# Interface width from ion mixing during growth

Ions that strike a growing film mix the interface beneath it until the film has carried the interface out of their reach. To leading order in the mixing efficiency, the final variance depends on the total damage energy per ion and not on its distribution in depth.

## 1. Premises and conventions

- Depth $z$ is measured inward from the moving surface. Height $y$ is measured outward from the original interface. For film thickness $h$, $z=h-y$.
- $J$ is the ion flux. $R$ is the number of ions per retained film atom, constant during growth. Film and substrate share the atomic density $n$.
- $F(z)\ge 0$ is the damage energy per ion and per unit depth. It is the same function in both materials, with maximum $F_m$, maximum slope magnitude $L$ and bounded second derivative. Its integral is $E_{\rm dam}=\int_0^\infty F\,dz$.
- Mixing is local, conserves volume and has diffusivity $D_{\rm mix}=qJF(z)$. The efficiency $q$ has the dimension length$^5$/energy. Thermal diffusion and chemical driving forces are left out.
- Ions and film atoms start to arrive together. Resputtering removes film atoms alone, so the number of substrate atoms is conserved.
- $w^2$ is the variance of the interface gradient: with $c(y)$ the substrate-atom fraction, the density is $p=-\partial c/\partial y$, normalised to unit area.

## 2. Thickness as the clock

Retained atoms arrive at the rate $J/R$ per area, and each occupies the volume $1/n$. Hence

$$\frac{dh}{dt}=\frac{J}{nR}.$$

Dividing the diffusivity by this velocity gives

$$\frac{D_{\rm mix}}{dh/dt}=\kappa F(z),\qquad \kappa=qnR .$$

The flux has cancelled. With $h$ in place of time, the balance of substrate atoms is

$$\frac{\partial c}{\partial h}=\frac{\partial}{\partial y}\left[\kappa F(h-y)\frac{\partial c}{\partial y}\right],\qquad y<h. \tag{1}$$

Let $c_s=c(h,h)$ be the fraction at the surface. An advance $dh$ would add $c_s\,dh$ substrate atoms, in units of $n$ per area, if mixing did not compensate it. Conservation therefore requires

$$c_s+\kappa F(0)\left.\frac{\partial c}{\partial y}\right|_{y=h}=0. \tag{2}$$

At $h=0$, $c=1$ throughout $y<0$.

## 3. Moment equations

Let $\theta(-y)$ be 1 for $y<0$ and 0 for $y>0$: the profile without mixing. For $k=1,2,4$ define

$$M_k(h)=k\int_{-\infty}^{h}y^{k-1}\,[c-\theta(-y)]\,dy,\qquad M_k(0)=0 .$$

Differentiate, counting the moving upper limit, and insert (1). One integration by parts gives

$$\frac{dM_k}{dh}=kh^{k-1}\left[c_s+\kappa F(0)\left.\frac{\partial c}{\partial y}\right|_{h}\right]+k(k-1)\kappa\int_{-\infty}^{h}y^{k-2}F(h-y)\,p\,dy .$$

The term at $-\infty$ vanishes because the profile is flat there. The bracket vanishes by (2). Thus $M_1=0$ and

$$\frac{dM_2}{dh}=2\kappa\int F(h-y)\,p\,dy,\qquad \frac{dM_4}{dh}=12\kappa\int F(h-y)\,y^2p\,dy. \tag{3}$$

Integrating $y^kp$ by parts, separately for $y<0$ and $y>0$, links these quantities to the gradient:

$$\int p\,dy=1-c_s,\qquad \int y^kp\,dy=M_k-h^kc_s. \tag{4}$$

If $c_s=0$, the gradient has unit area, zero mean and variance $M_2$. The next step bounds $c_s$.

## 4. Signs and bounds

**Sign of $c$.** Take $F>0$ first. By the maximum principle, a negative minimum of $c$ would have to lie at the surface. There $\partial c/\partial y\le0$, so the left side of (2) would be negative, a contradiction. Hence $c\ge0$.

**Sign of $p$.** Differentiating (1) gives $\partial p/\partial h=\kappa\,\partial^2(Fp)/\partial y^2$. Initially $p=0$ in $y<0$, and (2) gives the surface value $\kappa F(0)p=c_s\ge0$. The parabolic equation preserves this sign, so $p\ge0$ and $c$ falls with $y$.

If $F$ vanishes somewhere, add a small positive constant to it and let that constant go to zero. The inequalities below survive this limit.

**Second moment.** By (4), $\int p\,dy\le1$. Equation (3) then yields

$$M_2\le2\kappa F_mh. \tag{5}$$

**Fourth moment.** Also by (4), $\int y^2p\,dy\le M_2$. Hence

$$\frac{dM_4}{dh}\le12\kappa F_mM_2\le24\kappa^2hF_m^2,\qquad M_4\le12\kappa^2h^2F_m^2 .$$

**Surface fraction.** The integrand of $M_4$ is nonnegative on both sides of $y=0$, and $c\ge c_s$ for $0<y<h$. So $M_4\ge4\int_0^hy^3c_s\,dy=h^4c_s$, and

$$h^2c_s\le12\kappa^2F_m^2. \tag{6}$$

## 5. Weak-mixing limit

Let $q\to0$ at fixed $n$, $R$, $F$ and final thickness $H$; then $\kappa\to0$. The aim is to replace the average of $F$ over the interface by its value at the interface depth $h$.

From $|F(h-y)-F(h)|\le L|y|$ and the Cauchy–Schwarz inequality,

$$\left|\int F(h-y)p\,dy-F(h)\right|\le F_mc_s+L\int|y|p\,dy\le F_mc_s+L\sqrt{M_2}. \tag{7}$$

Integrate over growth. With $b=\sqrt{12}\,\kappa F_m$, (6) and $c_s\le1$ give

$$\int_0^Hc_s\,dh\le\int_0^b dh+\int_b^\infty\frac{b^2}{h^2}\,dh=2b=4\sqrt3\,\kappa F_m .$$

From (5),

$$\int_0^H\sqrt{M_2}\,dh\le\frac23\sqrt{2\kappa F_m}\,H^{3/2}.$$

Equations (3) and (7) therefore combine to

$$\left|\frac{M_2(H)}{2\kappa}-\int_0^HF\,dz\right|\le4\sqrt3\,\kappa F_m^2+\frac23L\sqrt{2\kappa F_m}\,H^{3/2}\longrightarrow0. \tag{8}$$

It remains to pass from $M_2$ to the variance. Normalising the moments in (4) gives

$$w^2=\frac{M_2-H^2c_s}{1-c_s}-\left(\frac{Hc_s}{1-c_s}\right)^2 .$$

By (6), $c_s$ is of order $\kappa^2$ at fixed $H$, whereas (8) makes $M_2$ of order $\kappa$. The surface terms thus drop out at leading order:

$$w^2(H)=2qnR\int_0^HF(z)\,dz. \tag{9}$$

## 6. Complete burial

Let the damage end at depth $\ell$. Once $H\ge\ell$, the integral in (9) is the whole damage energy, and

$$\boxed{w^2=2qnR\,E_{\rm dam}}$$

The premises are those of section 1, burial beyond the damaged depth, and leading order in $q$.

**Why the profile drops out.** At constant growth velocity the interface visits equal depth intervals for equal times. The damage energy it receives per volume is

$$\int JF(h(t))\,dt=nR\int F\,dh=nRE_{\rm dam}.$$

Redistributing $F$ over depth at fixed area changes when this energy arrives, not its total. The variance is that total multiplied by $2q$.

**Scaling.** The product $RE_{\rm dam}$ is the damage energy per retained atom. Raising the ion and retained-atom fluxes by the same factor leaves $w$ unchanged. Doubling $R$ at fixed $E_{\rm dam}$ multiplies $w$ by $\sqrt2$.

**Partial burial.** For the model profile

$$F(z)=\frac{3E_{\rm dam}}{\ell}\left(1-\frac z\ell\right)^2\quad(0\le z\le\ell),\qquad F=0\quad(z>\ell),$$

equation (9) gives, for $H\le\ell$,

$$w^2(H)=2qnRE_{\rm dam}\left[1-\left(1-\frac H\ell\right)^3\right].$$

Half the final variance has accumulated at $H_{1/2}=\ell(1-2^{-1/3})$.

Two damage profiles of equal area build up the variance at different thicknesses, yet both reach the same final value at $H=\ell$ and stay there. The curves show equation (9) for the model profile above, which is greatest at the surface, and for $F=6E_{\rm dam}z(\ell-z)/\ell^3$, which is greatest at $\ell/2$ and also ends at $\ell$. Both have the same $q$, $n$, $R$, $E_{\rm dam}$ and $\ell$.

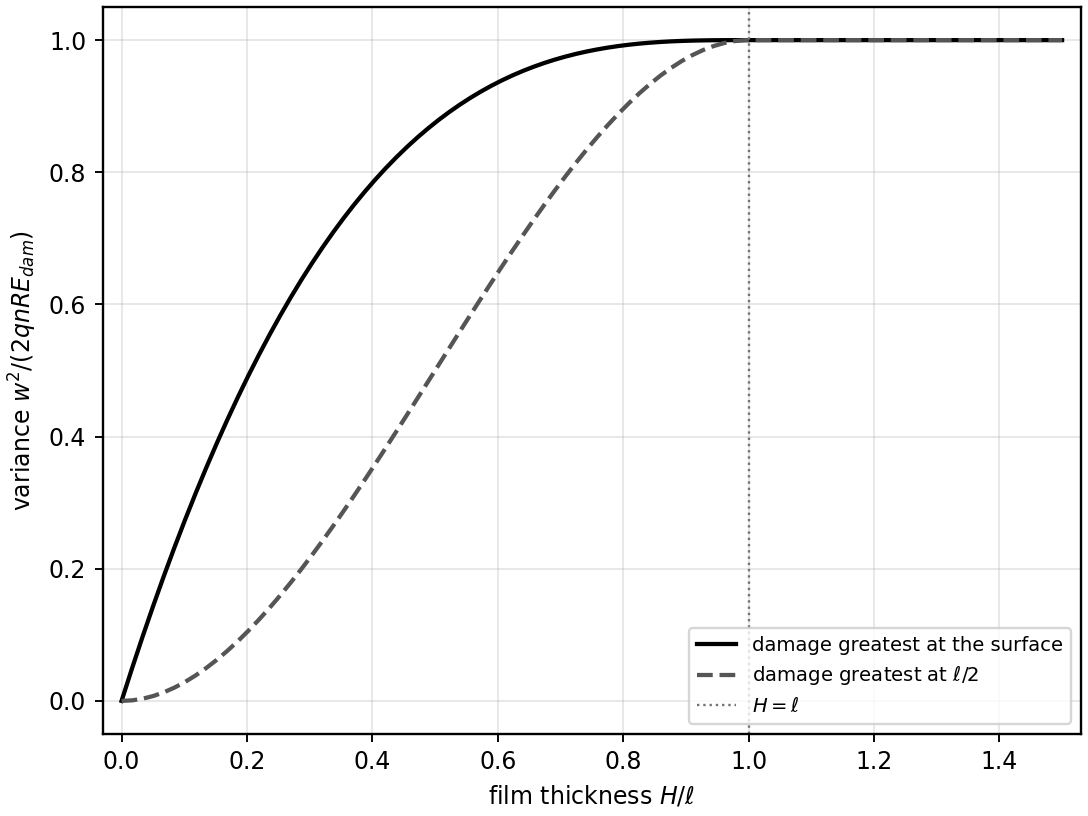

## 7. Numerical illustration

Consider a model titanium liner on a metal line, grown to 20 nm under argon ions of 1000 eV, with $R=$ 0.1. The model parameters are assumed:

| Assumed quantity | Value |
|---|---|
| common atomic density $n$ | 60 nm$^{-3}$ |
| mixing efficiency $q$ | 10⁻⁵ nm$^5$/eV |
| fraction of ion energy entering damage | 0.7 |
| damaged depth $\ell$, with the profile of section 6 | 4 nm |

**Damage energy.** The assumed fraction gives $E_{\rm dam}=$ 700 eV per ion, or $RE_{\rm dam}=$ 70 eV per retained atom.

**Mixing coefficient.** $\kappa=qnR=$ 6.00 × 10⁻⁵ nm$^2$/eV.

**Variance and width.** The film is thicker than the damaged depth, so the boxed result applies:

$w^2=2\kappa E_{\rm dam}=$ 0.0840 nm$^2$, hence $w=$ 0.290 nm.

**Thinness of the interface.** This width is less than a tenth of $\ell$. The profile has $F_m=3E_{\rm dam}/\ell$, so (6) bounds the surface term $H^2c_s$ by 0.0119 nm$^2$, which is less than a fifth of $w^2$.

**Progress of burial.** Half the variance has accumulated at a thickness of 0.825 nm.

The leading-order interface width of this model, as a standard deviation, is **0.290 nm**.